\section*{Subgap absorption from an exponential valence tail}

\subsection*{Statement}

Let $u$ be the height of a tail state above the valence band edge and $v$ the height of a band state above the conduction band edge. The edges are separated by the gap $E_g$. The densities of states per volume and energy, with both spins counted, are
\begin{equation}
g_t(u)=N_0\,e^{-u/E_v}\quad(u\ge 0),\qquad g_c(v)=A\,v^{1/2}\quad(v\ge 0).
\label{eq:dos}
\end{equation}
All tail states are filled, all conduction states are empty, and the exponential law is used for every $u\ge 0$. The joint density counts the pairs of a filled and an empty state that are separated by the photon energy $h\nu$:
\begin{equation}
J(h\nu)=\int_0^\infty\!\!\int_0^\infty g_t(u)\,g_c(v)\,\delta(h\nu-E_g-v+u)\,du\,dv .
\label{eq:joint}
\end{equation}
For $0<h\nu\le E_g$ it is
\begin{equation}
J(h\nu)=\frac{\sqrt{\pi}}{2}\,A\,N_0\,E_v^{3/2}\,\exp\!\left(\frac{h\nu-E_g}{E_v}\right).
\label{eq:result}
\end{equation}

A model with two tail levels and one conduction level gives the same values at two chosen photon energies $h\nu_1<h\nu_2\le E_g$. Its two absorption lines have strengths $S_1$ and $S_2$, and with $w=h\nu_2-h\nu_1$
\begin{equation}
\frac{S_j}{w}=J(h\nu_j),\qquad j=1,2 .
\label{eq:match}
\end{equation}

\subsection*{From joint density to absorption}

Let the light act as a weak perturbation $We^{-i\omega t}+W^\dagger e^{i\omega t}$ with $\hbar\omega=h\nu$, and let $|W_{fi}|^2=M^2$ be the same for all pairs and all photon energies at a fixed photon flux $\Phi$. A sample of volume $\Omega$ contains $\Omega^2J$ pairs per unit of photon energy. Fermi's golden rule gives the number of photons absorbed per time, and division by $\Omega\Phi$ gives the absorption coefficient
\begin{equation}
\alpha(h\nu)=\frac{2\pi}{\hbar}\,\frac{M^2\,\Omega}{\Phi}\,J(h\nu).
\label{eq:alpha}
\end{equation}
Under these premises $\alpha$ and $J$ have the same dependence on photon energy.

\subsection*{The three-level model}

The conduction band is replaced by one level at height $v_c$ that holds $n_c$ empty states per volume, with
\begin{equation}
v_c=\tfrac32E_v,\qquad n_c=\frac{\sqrt{\pi}}{2}\,A\,E_v^{3/2}\,e^{3/2}.
\label{eq:level}
\end{equation}
The tail is replaced by two filled levels. Energy conservation places them at
\begin{equation}
u_j=E_g+v_c-h\nu_j ,
\label{eq:uj}
\end{equation}
which is positive because $h\nu_j\le E_g$. Each level stands for an energy width $w$ and holds, by definition of the model,
\begin{equation}
n_j=N_0\,w\,e^{-u_j/E_v}
\label{eq:nj}
\end{equation}
electrons per volume. The joint density of the model consists of two lines,
\begin{equation}
J_3(h\nu)=\sum_{j=1}^{2}S_j\,\delta(h\nu-h\nu_j),\qquad S_j=n_jn_c .
\label{eq:lines}
\end{equation}
Insertion of (\ref{eq:level})--(\ref{eq:nj}) gives
\begin{equation}
\frac{S_j}{w}=N_0\,n_c\,e^{-v_c/E_v}\,e^{(h\nu_j-E_g)/E_v}
=\frac{\sqrt{\pi}}{2}AN_0E_v^{3/2}\,e^{(h\nu_j-E_g)/E_v},
\label{eq:solved}
\end{equation}
since $e^{3/2}e^{-v_c/E_v}=1$. This is (\ref{eq:match}). The two lines also return the tail energy:
\begin{equation}
E_v=\frac{h\nu_2-h\nu_1}{\ln(S_2/S_1)} .
\label{eq:slope}
\end{equation}
The conduction level cancels from this ratio, so (\ref{eq:slope}) holds for any $v_c$ and $n_c$ for which both $u_j$ are positive.

\subsection*{Proof of the general statement}

Set $\Delta=E_g-h\nu\ge 0$. The delta function in (\ref{eq:joint}) fixes $u=\Delta+v$, which is nonnegative for every $v\ge 0$. The lower limit of the remaining integral is therefore zero at every photon energy up to the gap:
\begin{equation}
J=N_0\,e^{-\Delta/E_v}\int_0^\infty g_c(v)\,e^{-v/E_v}\,dv .
\label{eq:factor}
\end{equation}
The photon energy has left the integral. With $g_c=Av^{1/2}$ and $y=v/E_v$,
\begin{equation}
\int_0^\infty A\,v^{1/2}e^{-v/E_v}\,dv=A\,E_v^{3/2}\,\Gamma(\tfrac32)=\frac{\sqrt{\pi}}{2}\,A\,E_v^{3/2},
\label{eq:gamma}
\end{equation}
which proves (\ref{eq:result}).

The same weight gives the mean height of the final states,
\begin{equation}
\langle v\rangle=\frac{\int_0^\infty v^{3/2}e^{-v/E_v}\,dv}{\int_0^\infty v^{1/2}e^{-v/E_v}\,dv}
=E_v\,\frac{\Gamma(5/2)}{\Gamma(3/2)}=\tfrac32E_v .
\label{eq:mean}
\end{equation}
The model level lies at this mean height, and $n_c$ is set by $n_ce^{-v_c/E_v}=\int_0^\infty g_c\,e^{-v/E_v}\,dv$. This condition does not contain $h\nu$, so one value of $n_c$ serves both lines.

\subsection*{Numbers for a model oxide}

Take a model amorphous oxide of the In--Ga--Zn--O kind with an assumed gap $E_g$ of 3.1 eV, an assumed tail energy $E_v$ of 100 meV, an assumed $N_0$ of 10²⁰ eV$^{-1}$\,cm$^{-3}$ and an assumed conduction band mass $m$ of 0.3 electron masses. For an isotropic parabolic band with two spins, $A=(2m)^{3/2}/(2\pi^2\hbar^3)$, and $AE_v^{3/2}$ is 3.54 × 10¹⁹ cm$^{-3}$. The conduction level then lies 0.150 eV above the conduction band edge and holds 1.41 × 10²⁰ states per cm$^3$. The chosen photon energies are 2.7 eV and 2.9 eV.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Line 1 & Line 2\\
\hline
$h\nu_j$ (eV) & 2.7 & 2.9\\
$u_j$ (eV) & 0.550 & 0.350\\
$n_j$ (cm$^{-3}$) & 8.17 × 10¹⁶ & 6.04 × 10¹⁷\\
$S_j/w$ (eV$^{-1}$\,cm$^{-6}$) & 5.75 × 10³⁷ & 4.25 × 10³⁸\\
$J(h\nu_j)$ from (\ref{eq:result}) (eV$^{-1}$\,cm$^{-6}$) & 5.75 × 10³⁷ & 4.25 × 10³⁸\\
\hline
\end{tabular}
\end{center}

The last two rows agree. The strength ratio $S_2/S_1$ is 7.39, and (\ref{eq:slope}) returns 100 meV.

\subsection*{Comparison with the full band}

\textbf{Dependence on photon energy.} Equation (\ref{eq:factor}) holds for every conduction density whose integral with $e^{-v/E_v}$ converges. The exponential slope thus comes from the tail, while the conduction states enter through a constant factor. One level suffices to supply that factor.

\textbf{Dependence on tail energy.} Now keep $v_c$, $n_c$, $N_0$ and the level positions $u_j$, and change the tail energy from $E_v$ to $sE_v$ in both descriptions. The ratio of the model value $S_j/w$ to the band value $J(h\nu_j)$ becomes
\begin{equation}
r(s)=s^{-3/2}\exp\!\left[\frac32\left(1-\frac1s\right)\right],\qquad
\frac{d\ln r}{ds}=\frac{3(1-s)}{2s^2}.
\label{eq:ratio}
\end{equation}
The derivative is positive for $s<1$ and negative for $s>1$, so $r$ has its maximum $r(1)=1$ at the original tail energy. There the model reproduces both the value of the band result and its first derivative with respect to the tail energy. At any other tail energy it lies below the band result. For an assumed change to 120 meV, $r$ is 0.977. The single level with fixed $v_c$ and $n_c$ therefore does not reproduce the factor $E_v^{3/2}$ over a range of tail energies.

The ratio $r$ falls off more steeply below the original tail energy than above it, as the plot against the changed tail energy $sE_v$ shows. The original $E_v$ is 100 meV, and $v_c$, $n_c$, $N_0$ and both $u_j$ are held fixed. At half the original tail energy $r$ is 0.631, and at twice that energy it is 0.748.

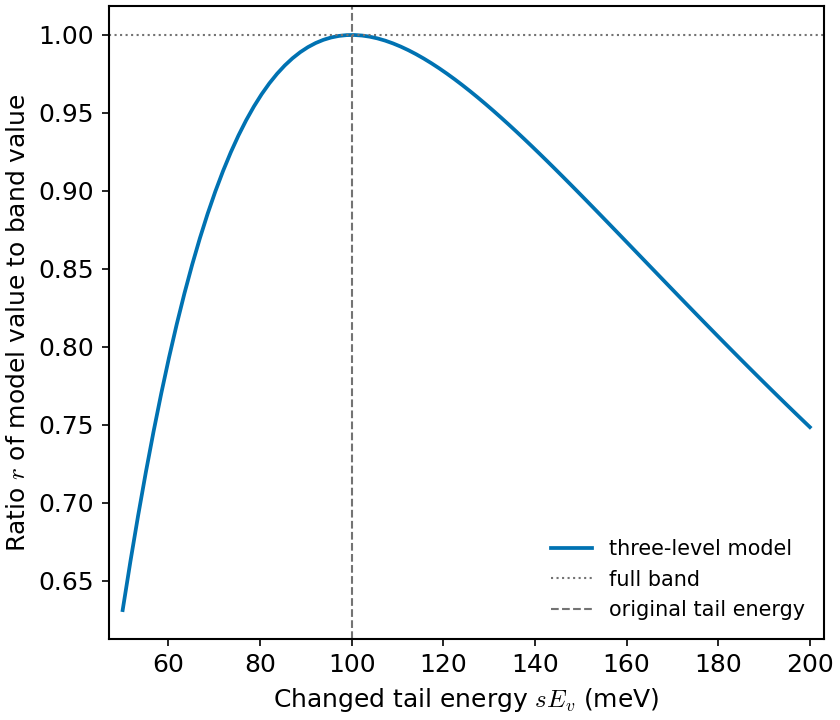

\textbf{A tail that ends at the conduction band edge.} If the tail is cut off at $u=E_g$, the condition $u=\Delta+v$ limits the integral to $v\le h\nu$. With $x=h\nu/E_v$, integration by parts gives the missing fraction of (\ref{eq:result}),
\begin{equation}
f(x)=\frac{2}{\sqrt{\pi}}\int_x^\infty y^{1/2}e^{-y}\,dy
=\mathrm{erfc}(\sqrt{x})+2\sqrt{\frac{x}{\pi}}\;e^{-x}.
\label{eq:cut}
\end{equation}
At the lower photon energy of the table $f$ is 1.12 × 10⁻¹¹, and it is smaller at the higher one because $f$ decreases with $x$. Both tail levels of the three-level model lie inside the gap, so this cutoff leaves the model unchanged.